# Vector transmission cross coefficient for unpolarised light, and a kernel that summed the components first

## Conventions and setting

I write $\mathbf f$ for a transverse spatial frequency at the wafer, $\lambda$ for the vacuum wavelength and $n$ for the index of the homogeneous image medium. A plane wave of frequency $\mathbf f$ travels there along the unit vector

$$\mathbf s=(\alpha,\beta,\gamma),\qquad (\alpha,\beta)=\frac{\lambda\mathbf f}{n},\qquad \gamma=\sqrt{1-\alpha^2-\beta^2}.$$

My premises are these:

- The mask is thin. Its scalar spectrum $O(\mathbf f_1)$ is the same for both polarisations, and a source point $\mathbf f$ shifts it rigidly, so that mask frequency $\mathbf f_1$ crosses the pupil at $\mathbf f+\mathbf f_1$.
- Source points are mutually incoherent. Their density $S(\mathbf f)\ge 0$ has bounded support and unit integral, and point poles are allowed.
- The $3\times2$ matrix $Q(\mathbf f)$ turns the Jones vector $\mathbf e=(e_x,e_y)^T$ in the pupil into the field $(E_x,E_y,E_z)^T$ of the plane wave at the wafer. It is bounded, and zero outside the aperture $|\mathbf f|\le \mathrm{NA}/\lambda$.
- Unpolarised light of unit power has $\langle\mathbf e\mathbf e^H\rangle=\tfrac12 I_2$ at every source point.
- Intensity means $|\mathbf E|^2=\mathbf E^H\mathbf E$, taken in the focal plane.

For the numbers I use an ideal pupil, $Q=M$ inside the aperture, with

$$M=\begin{pmatrix}1-\dfrac{\alpha^2}{1+\gamma}&-\dfrac{\alpha\beta}{1+\gamma}\\-\dfrac{\alpha\beta}{1+\gamma}&1-\dfrac{\beta^2}{1+\gamma}\\-\alpha&-\beta\end{pmatrix}.$$

These are the first two columns of the rotation that tilts the $z$ axis onto $\mathbf s$. Hence $M^TM=I_2$ and $MM^T=I_3-\mathbf s\mathbf s^T$.

The mask is a square array of contacts with pitch $p=$ 100 nm in $x$ and $y$, and the wavelength is 193 nm. I assume a numerical aperture of 1.35, a model immersion liquid of index 1.44 as the image medium, and square openings of width $w=$ 50 nm. The cross-quadrupole has four equal point poles on the axes, at $(\pm\frac1{2p},0)$ and $(0,\pm\frac1{2p})$.

The $+x$ pole puts order $(0,0)$ at $+\frac1{2p}$ and order $(-1,0)$ at $-\frac1{2p}$ on the $x$ axis. The next nearest orders lie at a distance $\sqrt5/(2p)$ from the pupil centre, which is outside the aperture. Each pole therefore gives two beams, with direction cosines $\pm a$ along its axis and $c$ along $z$:

$$a=\frac{\lambda}{2np}=\;\text{}$$ 0.670, and $c=\sqrt{1-a^2}=$ 0.742.

## Wrong attempt: line (W) is false, and the kernel and weights derived from it are wrong

For one source point and one Jones vector, the field apart from a common phase factor is

$$\mathbf E(\mathbf x)=\int Q(\mathbf f+\mathbf f_1)\,\mathbf e\,O(\mathbf f_1)\,e^{2\pi i\mathbf f_1\cdot\mathbf x}\,d^2f_1 .$$

I then collected the three components into one amplitude and squared it. With $\mathbf u=(1,1,1)^T$,

$$I=|E_x+E_y+E_z|^2=|\mathbf u^T\mathbf E|^2.\tag{W}$$

Averaging over $\mathbf e$ and integrating over the source gave the wrong kernel

$$T_{\rm w}(\mathbf f_1,\mathbf f_2)=\tfrac12\int S(\mathbf f)\,\mathbf u^TQ(\mathbf f+\mathbf f_1)Q^H(\mathbf f+\mathbf f_2)\,\mathbf u\;d^2f .$$

For the quadrupole I needed its diagonal entries. On the $x$ axis, $\mathbf u^TM=(c\mp a,\,1)$ at direction cosine $\pm a$, so one beam has the weight

$$\tfrac12\left[(c\mp a)^2+1\right]=1\mp q,\qquad q=ac.$$

Order $(-1,0)$ passes from the $+x$ pole alone, at direction cosine $-a$. Order $(+1,0)$ passes from the $-x$ pole alone, at $+a$. Each pole carries a quarter of the power, so my wrong answer was

- $(1+q)/4=$ 0.374 for order $(-1,0)$,
- $(1-q)/4=$ 0.126 for order $(+1,0)$.

## The symptom

A half turn about the optical axis maps the quadrupole onto itself. It also maps the ideal pupil and unpolarised light onto themselves, and it exchanges orders $(-1,0)$ and $(+1,0)$. Their diagonal entries must therefore be equal. Mine stand in the ratio 2.98.

Two other checks miss the fault. $T_{\rm w}$ is Hermitian, and it is positive semidefinite because it comes from averaging the squared modulus of a single amplitude. Neither property tells me that this amplitude is the right one.

To find the line, I reduced the problem to one plane wave. Because $M^TM=I_2$, its intensity is $|M\mathbf e|^2=|\mathbf e|^2$, with average 1 in every direction. Line (W) gives instead

$$\tfrac12\mathbf u^TMM^T\mathbf u=\tfrac12\left[3-(\alpha+\beta+\gamma)^2\right].$$

This equals 1 on the optical axis, but it changes when the same wave is tilted to the left or to the right.

The true intensity $|\mathbf E|^2$ of one plane wave is compared with that from line (W), as the wave tilts in the $xz$ plane ($\beta=0$) in unpolarised light of unit power. The true value stays at 1, while (W) lies above it for tilts towards $-x$ and below it for tilts towards $+x$. The marked points are the quadrupole's beams at $\alpha=\mp a$, where (W) gives 1.50 and 0.503.

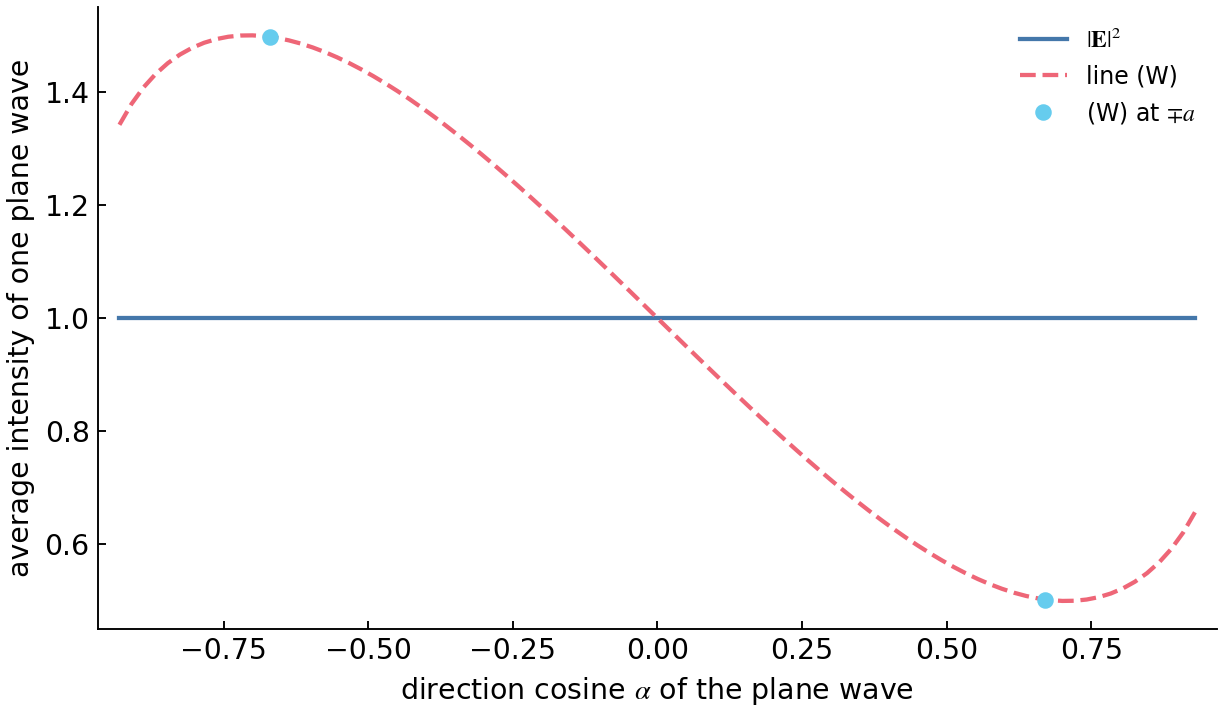

## The faulty line

The fault is (W). The components belong to orthogonal unit vectors, so

$$|\mathbf E|^2=|E_x|^2+|E_y|^2+|E_z|^2,$$

without products such as $E_xE_z^*$. The sum $\mathbf u^T\mathbf E$ is $\sqrt3$ times the projection of the field on the unit vector $\mathbf u/\sqrt3$. Line (W) thus measures one slanted component and multiplies its intensity by three. Beams of different mask orders do interfere, but within each Cartesian component.

## Mended derivation

I keep the field integral and replace (W) by $I=\mathbf E^H\mathbf E$. For one source point and one Jones vector,

$$I=\iint O(\mathbf f_1)O^*(\mathbf f_2)\,\mathbf e^HQ^H(\mathbf f+\mathbf f_2)Q(\mathbf f+\mathbf f_1)\mathbf e\;e^{2\pi i(\mathbf f_1-\mathbf f_2)\cdot\mathbf x}\,d^2f_1\,d^2f_2 .$$

A scalar equals its trace, and a trace is cyclic. The polarisation average is therefore

$$\left\langle\mathbf e^HQ_2^HQ_1\mathbf e\right\rangle=\mathrm{Tr}\left[Q_2^HQ_1\langle\mathbf e\mathbf e^H\rangle\right]=\tfrac12\mathrm{Tr}\left[Q_1Q_2^H\right],$$

where $Q_j=Q(\mathbf f+\mathbf f_j)$. Adding the intensities of the source points gives

$$\boxed{T(\mathbf f_1,\mathbf f_2)=\tfrac12\int S(\mathbf f)\,\mathrm{Tr}\left[Q(\mathbf f+\mathbf f_1)Q^H(\mathbf f+\mathbf f_2)\right]d^2f}$$

$$I(\mathbf x)=\iint O(\mathbf f_1)O^*(\mathbf f_2)\,T(\mathbf f_1,\mathbf f_2)\,e^{2\pi i(\mathbf f_1-\mathbf f_2)\cdot\mathbf x}\,d^2f_1\,d^2f_2 .$$

**Hermitian.** Since $\mathrm{Tr}[Q_1Q_2^H]^*=\mathrm{Tr}[Q_2Q_1^H]$ and $S$ is real, $T(\mathbf f_2,\mathbf f_1)=T^*(\mathbf f_1,\mathbf f_2)$.

**Positive semidefinite.** For any square-integrable $g$,

$$\iint g^*(\mathbf f_1)T(\mathbf f_1,\mathbf f_2)g(\mathbf f_2)\,d^2f_1\,d^2f_2=\tfrac12\int S(\mathbf f)\left\|\int g^*(\mathbf f_1)Q(\mathbf f+\mathbf f_1)\,d^2f_1\right\|_F^2d^2f\ge0,$$

where $\|A\|_F^2=\mathrm{Tr}[AA^H]$ is the sum of the squared moduli of all entries.

**Coherent systems.** $T$ is bounded and has bounded support, so it is a square-integrable Hermitian kernel. The spectral theorem gives $T=\sum_k\mu_k\varphi_k(\mathbf f_1)\varphi_k^*(\mathbf f_2)$ with $\mu_k\ge0$. For a square-integrable spectrum $O$ this means

$$I(\mathbf x)=\sum_k\mu_k\left|\int O(\mathbf f_1)\varphi_k(\mathbf f_1)e^{2\pi i\mathbf f_1\cdot\mathbf x}\,d^2f_1\right|^2 .$$

The vector image is an incoherent sum of non-negative intensities, each from one scalar coherent system. For a periodic mask the integrals over mask frequency become sums over orders, and $T$ becomes a finite matrix with the same properties.

## The quadrupole with the right kernel

On the $x$ axis, the two columns of $M$ are $(c,0,\mp a)^T$ and $(0,1,0)^T$ at direction cosine $\pm a$. Half the trace is $\frac12(c^2+a^2+1)=1$ for a beam with itself. For the two beams of a pole it is $\frac12(c^2-a^2+1)=c^2$. The $y$ poles give the same values.

In the sequence $(0,0),(-1,0),(+1,0),(0,-1),(0,+1)$ the matrix is

$$T=\frac14\begin{pmatrix}4&c^2&c^2&c^2&c^2\\c^2&1&0&0&0\\c^2&0&1&0&0\\c^2&0&0&1&0\\c^2&0&0&0&1\end{pmatrix}.$$

The zeros arise because no pole passes two different first orders. Three eigenvalues equal $\frac14$: their vectors have no zero order, and their first-order entries sum to zero. The other two follow from the zero order and the even sum of the first orders:

$$\mu_\pm=\frac58\pm\frac12\sqrt{\frac9{16}+c^4}.$$

They are 1.09 and 0.160. Five coherent systems with positive weights make the image.

For openings of transmission 1 in an opaque mask, centred on the lattice points, the order amplitudes are $O_0=(w/p)^2$ and $O_1=(w/p)\sin(\pi w/p)/\pi$, the latter for all four first orders. The image is

$$I(x,y)=O_0^2+O_1^2+c^2O_0O_1\left[\cos\frac{2\pi x}p+\cos\frac{2\pi y}p\right],$$

and its contrast $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})=2c^2O_0O_1/(O_0^2+O_1^2)$ is 0.499.

## Size of the error

The slip leaves the off-diagonal entries as they are: with $\mathbf u^TM=(c\mp a,1)$ the two beams of a pole give $\frac12[(c-a)(c+a)+1]=c^2$ again. The zero-order entry also survives, because opposite poles average $1-q$ and $1+q$ to 1. The damage sits in the four first-order diagonal entries.

| Quantity | Right | Summed first |
|---|---|---|
| $T$ for order $(-1,0)$ or $(0,-1)$ | 0.250 | 0.374 |
| $T$ for order $(+1,0)$ or $(0,+1)$ | 0.250 | 0.126 |
| Mean intensity from the $+x$ pole at unit pole power | 0.0878 | 0.0693 |
| Image contrast, all four poles | 0.499 | 0.499 |

The relative error of the first-order diagonal entries is $\pm q$, or $\pm$49.7 percent. For the $+x$ pole alone, the mean intensity of the contact image is too low by

$$q\,\frac{O_0^2-O_1^2}{O_0^2+O_1^2},$$

which is 21.0 percent. The $-x$ pole is too high by the same amount.

With all four poles on, the image error for general order amplitudes is a constant background,

$$I_{\rm w}-I=\frac q4\left(|O_{-1,0}|^2-|O_{+1,0}|^2+|O_{0,-1}|^2-|O_{0,+1}|^2\right).$$

For my contacts the four amplitudes are equal, so the background vanishes and the wrong kernel returns the right image. A correct picture of this array is therefore no proof of the kernel. The equality of the $(-1,0)$ and $(+1,0)$ entries is the check that exposes the slip, and the trace formula passes it.